Spin-rotation energy of linear, symmetric and asymmetric tops

Premises and conventions

I treat a rigid, closed-shell molecule in one vibronic state, with no external field. Angular momenta are in units of ħ. Energies are divided by Planck's constant, so they are frequencies. The rotational angular momentum is J, the spin of a nucleus with no identical partner in the molecule is I, and their vector sum is F. In a dot product or with a component index these letters are operators; in the other formulas they are quantum numbers.

The indices g and k run over the principal axes of inertia a, b, c, and α and β over the laboratory axes. With direction cosines λ_gα, the molecule-fixed components are I_g = Σ_α λ_gα I_α and J_g = Σ_α λ_gα J_α. The rotor Hamiltonian is

H_rot = Σ_g B_g J_g², with B_a ≥ B_b ≥ B_c,

and I call its eigenvalues W. As the hyperfine interaction I take

H_sr = ½ Σ_gk C_gk (I_g J_k + J_k I_g).   (1)

The real constants C_gk form the spin-rotation tensor, and the plus sign in (1) fixes their sign convention. I work to first order in H_sr, on the premise that its matrix elements are small compared with the gaps between the rotational levels they connect.

Problem 1. One constant for each rotational level

Take a level with J ≥ 1 whose sole degeneracy, spin aside, is that of the 2J + 1 laboratory projections M. Show that H_sr acts within it as C_eff I·J, and find C_eff.

Solution. The laboratory components of the spin commute with all rotor operators, so I can pull them out of (1):

H_sr = I·V, with V_α = ½ Σ_gk C_gk (λ_gα J_k + J_k λ_gα).

Under rotations of the laboratory frame, λ_gα is a vector in the index α and J_k is a scalar. Hence V is a vector operator of the rotor. By the projection theorem, its matrix elements between states of the same J are those of

J_α (J·V)/[J(J+1)].

To evaluate J·V I use two facts: J_α commutes with the scalar J_k, and it commutes with λ_gα of the same α, because a rotation about an axis leaves the component along that axis unchanged. The sum over α then turns each direction cosine into J_g:

J·V = ½ Σ_gk C_gk (J_g J_k + J_k J_g).   (2)

A rotation by π about the principal axis g leaves H_rot unchanged, so it multiplies the states of my level by +1 or −1 and preserves expectation values. It also keeps J_g and reverses J_k for k ≠ g. The off-diagonal terms of (2) therefore have expectation values equal to their own negatives, and these vanish. What remains is

H_sr = C_eff I·J within the level, with C_eff = Σ_g C_gg ⟨J_g²⟩/[J(J+1)].   (3)

The weights ⟨J_g²⟩/[J(J+1)] are non-negative and add up to 1, so C_eff lies between the smallest and the largest C_gg. In a level with J = 0 a vector operator has zero expectation value, so that level has F = I and no first-order shift.

Problem 2. Energies, interval rule and doublet

Find the shifts E(F) from the unperturbed level, the spacing of neighbouring components, and the splitting for a spin of 1/2.

Solution. Squaring the vector sum gives F·F = J·J + I·I + 2 I·J. The coupled states with F = |J − I|, …, J + I thus diagonalise (3), and

E(F) = (C_eff/2)[F(F+1) − I(I+1) − J(J+1)].   (4)

Each component is (2F + 1)-fold degenerate. Since F(F+1) − (F−1)F = 2F, two neighbouring components obey the interval rule

E(F) − E(F−1) = C_eff F.   (5)

For positive C_eff the energy rises with F. The trace of I·J over the level is zero, so Σ_F (2F+1)E(F) = 0 and the weighted mean of the components stays at W.

For a spin of 1/2 and J ≥ 1, equation (4) gives

E(J+½) = C_eff J/2, E(J−½) = −C_eff (J+1)/2,   (6)

and the doublet is split by

E(J+½) − E(J−½) = C_eff (J+½).   (7)

Problem 3. Linear and symmetric tops

Evaluate C_eff for a linear molecule in a ¹Σ state without vibrational angular momentum, and for a symmetric top whose coupled nucleus lies on a symmetry axis of order three or higher.

Solution. I call the symmetry axis z. In both cases the symmetry makes the symmetric part of the tensor diagonal, with C_xx = C_yy = C_⊥ and C_zz = C_∥.

In the linear molecule the rotational angular momentum is perpendicular to the axis. Then J_z = 0 and ⟨J_x² + J_y²⟩ = J(J+1), so

C_eff = C_⊥ for every J ≥ 1.   (8)

In the symmetric top, J_z has the eigenvalue K, and the states K and −K are degenerate. For K ≠ 0 this breaks the premise of Problem 1, so I go back to (2), which did not use it:

J·V = C_⊥ (J·J − J_z²) + C_∥ J_z².

This operator is diagonal in K and takes the same value for K and −K. The two states are not mixed, and (4) to (7) hold for each with

C_eff = C_⊥ + (C_∥ − C_⊥) K²/[J(J+1)].   (9)

At K = 0 I recover (8). At fixed J, the constant is linear in K², with a slope that gives C_∥ − C_⊥.

Problem 4. The asymmetric top

Express the weights in (3) through the rotational energy. Work them out for J = 1 and for the levels 2₀₂ and 2₂₀, where the subscripts are |K| in the prolate and oblate limits. Then find the doublet splittings of a model molecule.

Solution. H_rot is linear in each B_g, so the Hellmann–Feynman theorem gives ⟨J_g²⟩ = ∂W/∂B_g, and

C_eff = Σ_g C_gg (∂W/∂B_g)/[J(J+1)].   (10)

For J = 1 the three operators J_g² commute, and each common eigenstate has the value 0 for one of them and 1 for the other two. This gives

1₀₁: W = B_b + B_c, C_eff = (C_bb + C_cc)/2
1₁₁: W = B_a + B_c, C_eff = (C_aa + C_cc)/2
1₁₀: W = B_a + B_b, C_eff = (C_aa + C_bb)/2

For J = 2 I quantise along a and write, with J₊ = J_b + iJ_c and J₋ = J_b − iJ_c,

H_rot = B_a J_a² + ½(B_b + B_c)(J·J − J_a²) + ¼(B_b − B_c)(J₊² + J₋²).

I choose phases so that the element of J₊² + J₋² between K = 0 and K = ±2 is 2√6. The states |0⟩ and (|2⟩ + |−2⟩)/√2 then form a closed block, with diagonal elements 3(B_b + B_c) and 4B_a + B_b + B_c and off-diagonal element √3 (B_b − B_c). Its eigenvalues are

W = 2σ ± 2ρ,

where σ = B_a + B_b + B_c and ρ = √(B_a² + B_b² + B_c² − B_aB_b − B_bB_c − B_cB_a). The upper sign belongs to 2₂₀ and the lower to 2₀₂. Since ∂ρ/∂B_g = (3B_g − σ)/(2ρ),

⟨J_g²⟩ = 2 ± (3B_g − σ)/ρ.   (11)

The three values add up to 6, which is J(J+1).

My model is a bent plasma fragment of the SiF₂ kind, with the coupling of one spin-1/2 nucleus at the apex and no other. I assume B_a = 30 GHz, B_b = 10 GHz and B_c = 7.5 GHz, and I assume C_aa = 60 kHz, C_bb = 20 kHz and C_cc = 10 kHz. In the order a, b, c, equation (11) gives 0.0103, 2.82 and 3.17 for 2₀₂, and 3.99, 1.18 and 0.830 for 2₂₀. From (3) and (7), the model has

Level | C_eff (kHz) | Doublet splitting (kHz)
1₀₁ | 15.0 | 22.5
1₁₁ | 35.0 | 52.5
1₁₀ | 40.0 | 60.0
2₀₂ | 14.8 | 37.0
2₂₀ | 45.2 | 113.0

The level 2₂₀ is split more widely than 2₀₂ because it puts more weight on the a axis, which carries the largest of the assumed couplings.

Problem 5. A model of ²⁰⁵TlF with the thallium spin coupled

Model ²⁰⁵TlF as a polar ¹Σ rigid rotor with W = BJ(J+1) and two nuclei of spin 1/2. Assume B = 6.7 GHz and, for thallium, C_⊥ = c₁ = 120 kHz. These are model parameters, and the numbers that follow belong to the model. Leave the fluorine spin uncoupled, and find the doublets and the components of the line J → J + 1.

Solution. I write F₁ for the sum of the rotational angular momentum and the thallium spin. By (8), C_eff = c₁ in every level, so (6) and (7) give, in kHz,

J | E(F₁ = J+½) | E(F₁ = J−½) | Splitting
1 | 60 | -120 | 180
2 | 120 | -180 | 300
3 | 180 | -240 | 420

An electric dipole transition changes F₁ by 0 or ±1. Subtracting the shifts (6) of the lower level from those of the upper one, I find these offsets from the unsplit frequency 2B(J+1):

F₁ = J+½ → J+3/2: +c₁/2
F₁ = J−½ → J+½: −c₁/2 (for J ≥ 1)
F₁ = J+½ → J+½: −c₁(J+1)

The level splitting grows with J, but the two components in which F₁ rises by one stay c₁ apart. For J = 0 → 1 the second component is absent, and the line at 13.4 GHz is a doublet of width 3c₁/2 = 180 kHz.

Problem 6. The ²⁰⁵TlF model with both spins coupled

Add an assumed fluorine constant c₂ = 20 kHz, and take the model to have no spin-spin coupling, so that

H_sr = c₁ I₁·J + c₂ I₂·J,

where I₁ is the thallium spin and I₂ the fluorine spin. Find the levels for J ≥ 1 and the pattern of the line J = 0 → 1. Show how to recover the two constants from it.

Solution. I introduce the vectors S_α = I₁α + I₂α and D_α = I₁α − I₂α, and the constants p = (c₁ + c₂)/2 and q = (c₁ − c₂)/2. Then

H_sr = p S·J + q D·J.

The total angular momentum F now includes both spins and is conserved. The spin singlet has F = J, and the triplet has F = J + 1, J and J − 1. Equation (4), with spin 0 or 1 and with p in place of C_eff, gives the first term: zero for the singlet, and pJ, −p and −p(J+1) for the three triplet components.

The vector D changes sign when the two spin labels are exchanged, so it connects singlet with triplet and has no elements within either. The states F = J ± 1 have no singlet partner, and their energies are

E(J+1) = pJ, E(J−1) = −p(J+1).   (12)

Acting on the singlet, D equals 2I₁, and ⟨D_α D_β⟩ is 1 for α = β and 0 otherwise. The vector obtained by applying D·J to a singlet state therefore has the squared norm J(J+1), and it lies in the triplet with F = J. The block F = J thus has diagonal elements 0 and −p and an off-diagonal element of magnitude q√[J(J+1)]. Its eigenvalues are

E₊ = −p/2 + r, E₋ = −p/2 − r, with r = √[p²/4 + q²J(J+1)].   (13)

For c₂ = 0 I have r = (c₁/2)(J+½), and (12) and (13) collapse to the doublet (6).

The four spin states of J = 0 are unshifted, and I take them to be equally populated. The dipole operator does not act on the spins, and its three components reach the three M states of J = 1 with equal strength. Summed over the lower states and over polarisations, each of the twelve upper states then receives the same line strength. The components of J = 0 → 1 have strengths proportional to 2F + 1 of the upper level:

Upper level | Offset from 2B (kHz) | Relative strength
F = 2 | 70.0 | 5
F = 1, E₊ | 43.9 | 3
F = 1, E₋ | -113.9 | 3
F = 0 | -140.0 | 1

Each thallium component has become a pair. From (12) and (13), both pairs have the same width δ, and one pair is displaced from the other by Δ:

δ = E(J+1) − E₊ = E₋ − E(J−1) = p(J+½) − r,
Δ = E(J+1) − E₋ = E₊ − E(J−1) = p(J+½) + r.

Using p² − q² = c₁c₂, I obtain

Δ + δ = (c₁ + c₂)(J+½), Δδ = c₁c₂ J(J+1).   (14)

For J = 1 the model gives Δ = 183.9 kHz and δ = 26.1 kHz. Reading Δ as the one-spin splitting (7) would give a thallium constant of 122.6 kHz, too large by 2.2 percent. By (14), the two constants are instead the roots of

x² − [(Δ + δ)/(J+½)] x + Δδ/[J(J+1)] = 0.

With the model's ordering c₁ > c₂, the larger root, 120.0 kHz, is the thallium constant, and the smaller, 20.0 kHz, is the fluorine constant.

Both components of the thallium doublet open into pairs of the same width δ as c₂ rises from zero in the plot of the J = 1 shifts (12) and (13), for which I hold c₁ at 120 kHz. At the assumed c₂ = 20 kHz, marked by the vertical line, the pairs are still narrow compared with their displacement Δ. At c₂ = c₁, where q vanishes, E₊ has become the unshifted singlet, and the other three levels form the triplet, spaced by the interval rule.

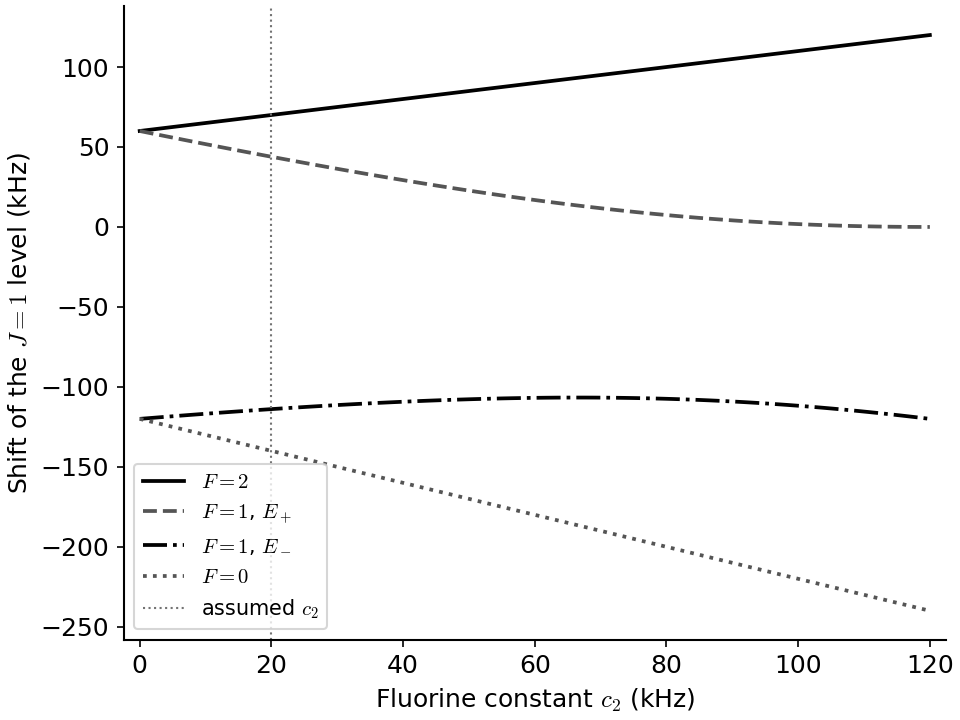

